# Y–O units at half-monolayer coverage: depolarisation of the interface dipole

## Problem

I model Y–O units at an oxide–oxide interface as a rigid array of identical, polarisable point dipoles. The full monolayer is a square lattice of sites, and half coverage fills it as a checkerboard. All material parameters below are assumed model values.

| Quantity | Value |
|---|---|
| Site density of the full monolayer, $N_m$ (assumed) | 8 × 10¹⁴ cm$^{-2}$ |
| Coverage, $\theta$ (given) | 0.5 |
| Bare normal moment per unit, $p_0$ (assumed) | 2 × 10⁻³⁰ C m |
| Polarisability volume, $\alpha_v=\alpha/(4\pi\varepsilon_0)$ (assumed) | 3 Å$^3$ |

The local environment is vacuum-like: the dipoles interact through $\varepsilon_0$, without image dipoles. Both $p_0$ and $\alpha$ are independent of coverage. The normal $z$ points from the lower oxide to the upper one, a moment points from negative to positive charge, and $p_0>0$ lies along $+z$.

Find the self-consistent moment $p$ and the electrostatic potential step $\Delta V=V_{\rm upper}-V_{\rm lower}$. Then find what doubling the coverage does to the step.

## Solution

**Local field.** A dipole $p$ along $z$ has the potential $pz/[4\pi\varepsilon_0(r^2+z^2)^{3/2}]$, where $r$ is the in-plane distance. Taking $-\partial/\partial z$ at $z=0$ gives

$$E_z=-\frac{p}{4\pi\varepsilon_0 r^3}.$$

The minus sign means that each neighbour opposes the moment. A checkerboard on a square lattice is again a square lattice, so its spacing is $d=N^{-1/2}$ with $N=\theta N_m$. Summing over all neighbours,

$$E=-\frac{pS}{4\pi\varepsilon_0d^3},\qquad S=\sum_{(i,j)\ne(0,0)}\frac{1}{(i^2+j^2)^{3/2}}.$$

**Lattice sum.** I group the terms by $n=i^2+j^2$. Jacobi's two-square theorem gives the number of representations of $n$ as four times the excess of its divisors of the form $4k+1$ over those of the form $4k+3$. The absolutely convergent sum therefore factorises:

$$S=4\,\zeta(3/2)\,\beta(3/2),\qquad \beta(3/2)=\sum_{k=0}^{\infty}\frac{(-1)^k}{(2k+1)^{3/2}}.$$

Since $\int_0^\infty u^2e^{-mu^2}du=\sqrt\pi/(4m^{3/2})$, summing the geometric series under the integral gives

$$\beta(3/2)=\frac{4}{\sqrt\pi}\int_0^\infty\frac{u^2e^{-u^2}}{1+e^{-2u^2}}\,du.$$

This yields $S$ = 9.034.

As a check, I sum directly over $|i|,|j|\le 40$ and replace the rest by an integral outside a square of half-width $L=40+\tfrac12$:

$$8\int_0^{\pi/4}\frac{\cos\varphi}{L}\,d\varphi=\frac{4\sqrt2}{L}.$$

The total is 9.034.

**Self-consistent moment.** Each unit responds linearly, $p=p_0+\alpha E$. Inserting $E$ and solving for $p$,

$$\boxed{p=\frac{p_0}{1+X},\qquad X=\frac{\alpha S N^{3/2}}{4\pi\varepsilon_0}=\frac{S\alpha_v}{d^3}}$$

**Potential step.** Averaged over the plane, the array is a sheet of moment density $Np$. At height $z>0$ its potential is

$$V(z)=\frac{Np}{4\pi\varepsilon_0}\int_0^\infty\frac{2\pi r z\,dr}{(r^2+z^2)^{3/2}}=\frac{Np}{2\varepsilon_0}.$$

Below the sheet the sign reverses, so

$$\Delta V=\frac{Np}{\varepsilon_0}=\frac{Np_0}{\varepsilon_0(1+X)}.$$

**Numbers.**

- Density: $N=\theta N_m$ = 0.5 × 8 × 10¹⁴ cm$^{-2}$ = 4.00 × 10¹⁴ cm$^{-2}$.
- Spacing: $d=N^{-1/2}$ = 5 Å.
- Depolarisation term: $X$ = 9.034 × 3 Å$^3$ / (5 Å)$^3$ = 0.217.
- Moment: $p$ = (2 × 10⁻³⁰ C m) / (1 + 0.217) = 1.64 × 10⁻³⁰ C m.
- Local field: $E$ = −1.07 V/nm.
- Step without depolarisation: $Np_0/\varepsilon_0$ = 0.904 V.
- Step with depolarisation: $\Delta V$ = **0.743 V**.

**Doubling the coverage.** The full monolayer is also square, so the same formula applies with $N=N_m$. It gives $\Delta V$ = 1.12 V. Doubling the density multiplies the step by 1.51, less than 2.

The general trend follows from $X\propto N^{3/2}$. The step per dipole density, $\Delta V/N$, falls as $N$ rises, so the growth is sublinear. Differentiating,

$$\frac{d\Delta V}{dN}=\frac{p_0}{\varepsilon_0}\,\frac{1-X/2}{(1+X)^2}.$$

For square arrays, the step therefore grows while $X<2$, peaks at $X=2$ and falls beyond it. The peak density is

$$N_*=\left(\frac{2}{S\alpha_v}\right)^{2/3},$$

which is 1.76 × 10¹⁵ cm$^{-2}$ here. It lies above $N_m$, so in this model both coverages are on the rising side.

The potential step $\Delta V$ is plotted against the density $N$ of a square array, with $p_0$ = 2 × 10⁻³⁰ C m and $\alpha_v$ = 3 Å$^3$ held fixed. The curve flattens between half coverage and the full monolayer, reaches its maximum at $N_*$ and then falls slowly.

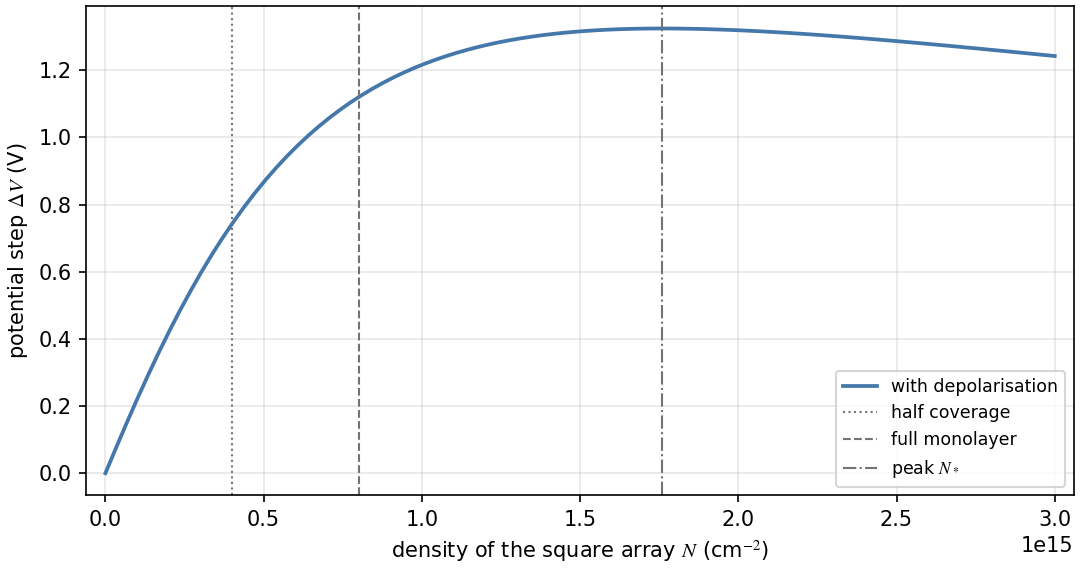

